# Patch-potential pressure between conducting plates: a model with one wavenumber

A conductor whose work function varies along its surface produces an electric field outside itself. Two such surfaces facing each other across a gap therefore exert a force even when no voltage is applied. We solve this problem for one cosine wave of potential on each plate, with random signs, and then show that the mean pressure for arbitrary uncorrelated patterns is a sum of copies of that solution.

## Premises and conventions

Two flat, rigid conductors fill the half-spaces $z\le 0$ (plate 1) and $z\ge d$ (plate 2), with vacuum between them. They are connected by a wire, so they share one Fermi level, and they have the same area-averaged work function $W_0$. An electron at rest just outside plate $j$ has an energy $W_j(x,y)$ above the Fermi level, where $W_j$ is the local work function. With a suitable zero, the electrostatic potential there is

$$V_j(x,y)=-\frac{W_j(x,y)-W_0}{e},$$

where $e$ is the elementary charge. These *patch potentials* have zero area average. We take them to be independent of $d$ and periodic along the plates, so that there are no edges, and we calculate the electrostatic force alone. In the gap the potential $\phi$ obeys Laplace's equation, with $\phi=V_1$ at $z=0$ and $\phi=V_2$ at $z=d$.

An overbar denotes the area average over one periodic cell, and angle brackets denote the average over an ensemble of patterns. The pressure $P$ is the normal force per unit area, counted positive when the plates attract.

To find $P$, enclose one cell of plate 1 in a box with its bottom face inside the metal and its top face in the gap. The field vanishes on the bottom face, and the contributions of opposite side faces cancel by periodicity. The Maxwell stress on the top face leaves

$$P=\frac{\varepsilon_0}{2}\,\overline{E_z^2-E_x^2-E_y^2},\tag{1}$$

evaluated on any plane $0<z<d$. Field components normal to this plane pull the plates together, and components along it push them apart.

## One wavenumber

A nonvanishing periodic pattern with zero area average contains at least one nonzero wavenumber. We keep one, $k$, and set

$$V_1=a\cos kx,\qquad V_2=b\cos kx,\tag{2}$$

with real amplitudes $a$ and $b$ of either sign. Each plate carries stripes of alternating sign and width $\ell=\pi/k$. The variances of the two potentials over the area are

$$v_1=\overline{V_1^2}=\frac{a^2}{2},\qquad v_2=\overline{V_2^2}=\frac{b^2}{2}.$$

Writing $\phi=f(z)\cos kx$ turns Laplace's equation into $f''=k^2f$. The solution with $f(0)=a$ and $f(d)=b$ gives

$$\phi=\frac{a\sinh k(d-z)+b\sinh kz}{\sinh kd}\,\cos kx.\tag{3}$$

The field $\mathbf E=-\nabla\phi$ has $E_y=0$ and

$$E_z=k\,\frac{a\cosh k(d-z)-b\cosh kz}{\sinh kd}\,\cos kx,$$

$$E_x=k\,\frac{a\sinh k(d-z)+b\sinh kz}{\sinh kd}\,\sin kx.$$

In (1), both $\cos^2kx$ and $\sin^2kx$ average to $1/2$. The terms in $a^2$ and in $b^2$ each simplify through $\cosh^2-\sinh^2=1$, and the terms in $ab$ combine through

$$\cosh k(d-z)\cosh kz+\sinh k(d-z)\sinh kz=\cosh kd.$$

The height $z$ of the plane drops out, and the pressure for given amplitudes is

$$P(a,b)=\frac{\varepsilon_0k^2}{4\sinh^2kd}\left(a^2+b^2-2ab\cosh kd\right).\tag{4}$$

The terms in $a^2$ and $b^2$ are attractive. For $b=0$, plate 2 is an equipotential on which the field is normal and has amplitude $ka/\sinh kd$. The factor $k^2/\sinh^2kd$ is thus the squared field, per unit potential amplitude, that one pattern produces at the opposite plate. The term in $ab$ is the interaction between the two patterns and can have either sign.

### The same pressure from the energy

The surface charge densities that terminate the gap field are $\sigma_1=\varepsilon_0E_z(z=0)$ and $\sigma_2=-\varepsilon_0E_z(z=d)$. The field energy in the gap per unit area is

$$U=\tfrac12\,\overline{\sigma_1V_1+\sigma_2V_2}=\frac{\varepsilon_0k}{4\sinh kd}\left[(a^2+b^2)\cosh kd-2ab\right].\tag{5}$$

Let the gap widen by $\delta d$ at fixed $V_1$ and $V_2$. The external agent does work $P\,\delta d$. The sources that hold the surface potentials fixed do work $\overline{V_1\,\delta\sigma_1+V_2\,\delta\sigma_2}=2\,\delta U$. The balance $\delta U=P\,\delta d+2\,\delta U$ gives $P=-\partial U/\partial d$, and differentiating (5) returns (4).

## Four configurations

A nonvanishing random amplitude with zero mean must take at least two values. We therefore choose

$$a=s_1\sqrt{2v_1},\qquad b=s_2\sqrt{2v_2},$$

where $s_1$ and $s_2$ are independent and equal $+1$ or $-1$ with equal probability. The ensemble has four equally likely members. In it $\langle a\rangle=\langle b\rangle=\langle ab\rangle=0$, so the potentials have zero mean at every point and the plates are uncorrelated.

By (4), the pressure depends on the signs through their product:

$$P=\frac{\varepsilon_0k^2}{2\sinh^2kd}\left(v_1+v_2-2s_1s_2\sqrt{v_1v_2}\,\cosh kd\right).\tag{6}$$

Two configurations have $s_1s_2=+1$ and two have $s_1s_2=-1$. The last term cancels in the average, which leaves

$$\boxed{\;\langle P\rangle=\frac{\varepsilon_0}{2}\,\frac{k^2\,(v_1+v_2)}{\sinh^2kd}\;}\tag{7}$$

for every value of $kd$. The mean force is attractive. Each configuration departs from the mean by the same amount, so the standard deviation is

$$\Delta P=\frac{\varepsilon_0k^2\sqrt{v_1v_2}\,\cosh kd}{\sinh^2kd}.$$

For equal variances $v_1=v_2=v$, the ratio $\Delta P/\langle P\rangle$ equals $\cosh kd$ and exceeds 1. The half-angle identities then reduce (6) to

$$P_{\rm same}=-\frac{\varepsilon_0k^2v}{2\cosh^2(kd/2)},\qquad P_{\rm opp}=\frac{\varepsilon_0k^2v}{2\sinh^2(kd/2)},\tag{8}$$

for equal and opposite signs. Equal patterns repel, because $E_z$ vanishes on the midplane and leaves the negative tangential term in (1). Opposite patterns attract, because there $E_x$ vanishes on the midplane. Since $\sinh(kd/2)<\cosh(kd/2)$, the attraction outweighs the repulsion, and (7) is half the excess.

To display the dependence on the gap, write (7) as

$$\langle P\rangle=P_0\,g(kd),\qquad P_0=\frac{\varepsilon_0(v_1+v_2)}{2d^2},\qquad g(u)=\frac{u^2}{\sinh^2u}.$$

Here $P_0$ is the pressure in a uniform capacitor whose mean square voltage is $v_1+v_2$. The power series of $\sinh u/u$ starts at 1 and has positive coefficients, so $g$ falls monotonically from 1 to 0. As $kd\to0$, the mean pressure approaches $P_0$. As $kd\to\infty$, it is asymptotic to $2\varepsilon_0k^2(v_1+v_2)\,e^{-2kd}$.

## Numbers for two gold films

Consider two gold films with patches of width $\ell$ = 300 nm and an rms potential $V_{\rm rms}$ = 50 mV on each, at a gap $d$ = 200 nm. We treat the films as the flat conductors defined above and assume the cosine pattern (2), with one patch per half-period. The pressures that follow belong to this model.

The variances are $v_1=v_2=V_{\rm rms}^2$, the amplitudes have magnitude $\sqrt2\,V_{\rm rms}$ = 70.7 mV, and $kd=\pi d/\ell$ = 2.09. Equation (8) gives −0.474 Pa for equal signs and 0.778 Pa for opposite signs. Their average is the mean attractive pressure (7),

$\langle P\rangle$ = 0.152 Pa.

This is a fraction $g$ = 0.274 of the uniform-capacitor value $P_0$ = 0.553 Pa. The standard deviation over the four configurations is 0.626 Pa, or 4.12 times the mean. The table repeats the calculation for the same patterns at several gaps.

| $d$ (nm) | $kd$ | $P_{\rm same}$ (Pa) | $P_{\rm opp}$ (Pa) | $\langle P\rangle$ (Pa) | $P_0$ (Pa) |
|---|---|---|---|---|---|
| 50 | 0.524 | −1.13 | 17.3 | 8.09 | 8.85 |
| 100 | 1.05 | −0.934 | 4.04 | 1.56 | 2.21 |
| 200 | 2.09 | −0.474 | 0.778 | 0.152 | 0.553 |
| 400 | 4.19 | −0.0714 | 0.0759 | 0.00223 | 0.138 |

Doubling the gap divides $P_0$ by 4, but it divides $\langle P\rangle$ by $\sinh^2 2kd/\sinh^2kd=4\cosh^2kd$. Starting from 200 nm, this factor is 68.0.

## The general statement

Now let the patterns be arbitrary, with finite variance, on a square periodic cell of side $L$. With $\mathbf r=(x,y)$, expand

$$V_j(\mathbf r)=\sum_{\mathbf k\ne0}V_{j,\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},\qquad V_{j,-\mathbf k}=V_{j,\mathbf k}^*,$$

where the components of $\mathbf k$ are integer multiples of $2\pi/L$. Each Fourier component of $\phi$ has the profile $f_{\mathbf k}(z)$ found in (3), with $k=|\mathbf k|$ and with $V_{1,\mathbf k}$ and $V_{2,\mathbf k}$ in place of $a$ and $b$. Different Fourier components are orthogonal under the area average, so (1) becomes $P=(\varepsilon_0/2)\sum_{\mathbf k}\left(|f_{\mathbf k}'|^2-k^2|f_{\mathbf k}|^2\right)$. The identities that led to (4) now give

$$P=\frac{\varepsilon_0}{2}\sum_{\mathbf k\ne0}\frac{k^2}{\sinh^2kd}\left[|V_{1,\mathbf k}|^2+|V_{2,\mathbf k}|^2-2\,\mathrm{Re}\!\left(V_{1,\mathbf k}V_{2,\mathbf k}^*\right)\cosh kd\right].\tag{9}$$

Define the contribution of wavenumber $k$ to the variance of plate $j$ by

$$v_j(k)=\sum_{|\mathbf k|=k}\left\langle|V_{j,\mathbf k}|^2\right\rangle .$$

By Parseval's theorem, $\sum_kv_j(k)=\langle\overline{V_j^2}\rangle$. Suppose that the plates are uncorrelated, meaning $\langle V_1(\mathbf r)V_2(\mathbf r')\rangle=0$ for all $\mathbf r$ and $\mathbf r'$. Then $\langle V_{1,\mathbf k}V_{2,\mathbf k}^*\rangle=0$, and the average of (9) is

$$\boxed{\;\langle P\rangle=\frac{\varepsilon_0}{2}\sum_k\frac{k^2\left[v_1(k)+v_2(k)\right]}{\sinh^2kd}\;}\tag{10}$$

with the sum running over the distinct nonzero wavenumbers. The derivation needs no assumption about the probability distribution of the amplitudes beyond these second moments, and none about correlations within one plate.

The cosine on plate 1 in (2) has two Fourier coefficients, each equal to $a/2$. Hence $v_1(k)=2(a/2)^2=a^2/2$, and likewise $v_2(k)=b^2/2$. The model result (7) is therefore (10) with a single term, and every term of (10) is the mean pressure of one four-configuration model.

The large scatter of the model is not fixed by (10). Share the variance of each plate equally among $M$ orthogonal standing waves of the same $k$, each with its own independent signs. The mean is unchanged. The interaction term in (9) now consists of $M$ independent contributions $\pm\Delta P/M$, so the standard deviation falls to $\Delta P/\sqrt M$.

A uniform bias $V_0$ between the plates adds $V_0z/d$ to $\phi$. Its field is orthogonal to every component with $\mathbf k\ne0$, so it adds $\varepsilon_0V_0^2/2d^2$ to (9) with no cross term. No uniform bias can therefore reduce the patch pressure. Between patch-free plates, the mean pressure of the stripe model at 200 nm would be produced by a bias of $d\sqrt{2\langle P\rangle/\varepsilon_0}$ = 37.0 mV.

## Comparison with patterns of many wavenumbers

For two plates with the same spectrum $v(k)$ and the same rms potential, (10) reads

$$\frac{\langle P\rangle}{P_0}=\sum_kw(k)\,g(kd),\qquad w(k)=\frac{v(k)}{V_{\rm rms}^2},\qquad P_0=\frac{\varepsilon_0V_{\rm rms}^2}{d^2}.\tag{11}$$

The weights $w$ sum to 1, so $P_0$ is an upper bound for every such spectrum. The stripe model puts all the weight at $k=\pi/\ell$. We compare it with two other assumed patterns that have the same $\ell$ and $V_{\rm rms}$.

**Checkerboard.** Let squares of side $\ell$ alternate between $+V_{\rm rms}$ and $-V_{\rm rms}$, with an independent random overall sign on each plate. The pattern is the product of two square waves, each of the form $(4/\pi)\sum_{m\ \rm odd}\sin(m\pi x/\ell)/m$. A product of sines in $x$ and $y$ has mean square $1/4$, so the wavenumbers and weights are

$$k_{mn}=\frac{\pi}{\ell}\sqrt{m^2+n^2},\qquad w_{mn}=\frac{64}{\pi^4m^2n^2},$$

with $m$ and $n$ positive and odd. The lowest term holds a fraction $w_{11}$ = 0.657 of the variance and contributes 0.0343 Pa at the gap of 200 nm. Since $g$ decreases, all other terms together add at most $P_0(1-w_{11})\,g(k_{13}d)$, which is 0.17 percent of the lowest term. To that accuracy the checkerboard is again a one-wavenumber model, with wavenumber $\sqrt2\,\pi/\ell$ and variance $w_{11}V_{\rm rms}^2$.

**Independent squares.** Let each of the $N^2$ squares in a cell of side $L=N\ell$ take an independent potential with zero mean and variance $V_{\rm rms}^2$. Integrating over one square and adding the independent contributions gives

$$\left\langle|V_{j,\mathbf k}|^2\right\rangle=\frac{V_{\rm rms}^2}{N^2}\,\mathrm{sinc}^2\frac{k_x\ell}{2}\;\mathrm{sinc}^2\frac{k_y\ell}{2},$$

where $\mathrm{sinc}\,t=(\sin t)/t$. Subtracting the cell average removes the term $\mathbf k=0$, whose weight $1/N^2$ vanishes as $N\to\infty$. The allowed wavevectors have density $(N\ell/2\pi)^2$, so in this limit (11) becomes

$$\frac{\langle P\rangle}{P_0}=\frac{\ell^2}{4\pi^2}\int d^2k\;\mathrm{sinc}^2\frac{k_x\ell}{2}\;\mathrm{sinc}^2\frac{k_y\ell}{2}\;g(kd).\tag{12}$$

Summing the checkerboard series and integrating (12) numerically at $d$ = 200 nm gives the following comparison.

| Pattern | $\langle P\rangle/P_0$ | $\langle P\rangle$ (Pa) |
|---|---|---|
| Cosine stripes | 0.274 | 0.152 |
| Checkerboard | 0.0620 | 0.0343 |
| Independent squares | 0.358 | 0.198 |

The stripe model lies between the other two patterns, which differ by a factor of 5.8. Patch width, rms potential and gap thus do not determine the mean pressure without the weights $w(k)$.

The weights also set the behaviour at large gaps. The stripes and the checkerboard have a lowest nonzero wavenumber, so by (11) their mean pressures decay exponentially. The independent squares have weight at arbitrarily small $k$. As $d/\ell\to\infty$ at fixed $u=kd$, both sinc factors in (12) tend to 1. The expansion $1/\sinh^2u=4\sum_{n\ge1}n\,e^{-2nu}$ gives $\int_0^\infty u\,g(u)\,du=\tfrac32\zeta(3)$, where $\zeta$ is the Riemann zeta function, and hence

$$\langle P\rangle\simeq\frac{3\zeta(3)}{4\pi}\,\frac{\varepsilon_0V_{\rm rms}^2\,\ell^2}{d^4}\qquad(d\gg\ell).$$

Each term of (10) decays exponentially, as in the model, but for the independent squares, with the limit $N\to\infty$ taken first, their sum falls as $d^{-4}$.

The gap $d$ runs from 50 to 600 nm in the figure, which shows the mean pressures of the three patterns on logarithmic axes at fixed $\ell$ = 300 nm and $V_{\rm rms}$ = 50 mV. All three stay below the uniform-capacitor value $P_0$ and are of similar size at the smallest gaps. As $d$ grows beyond $\ell$ they separate by orders of magnitude: the stripes and, faster still, the checkerboard fall exponentially, while the independent squares approach the $d^{-4}$ law.

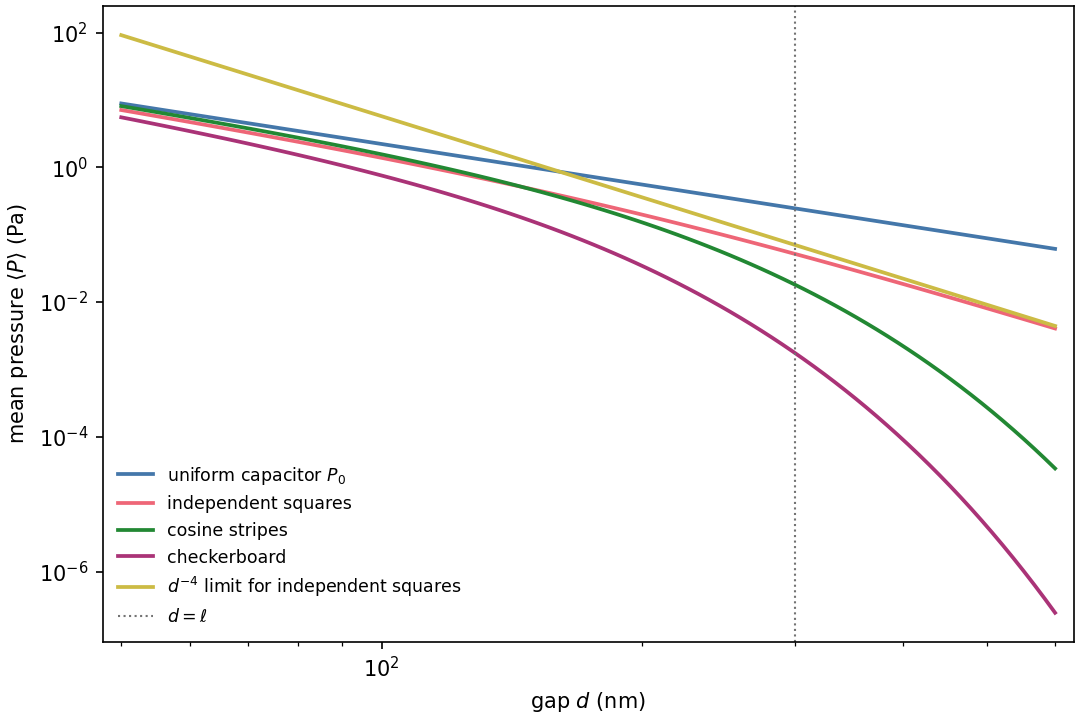

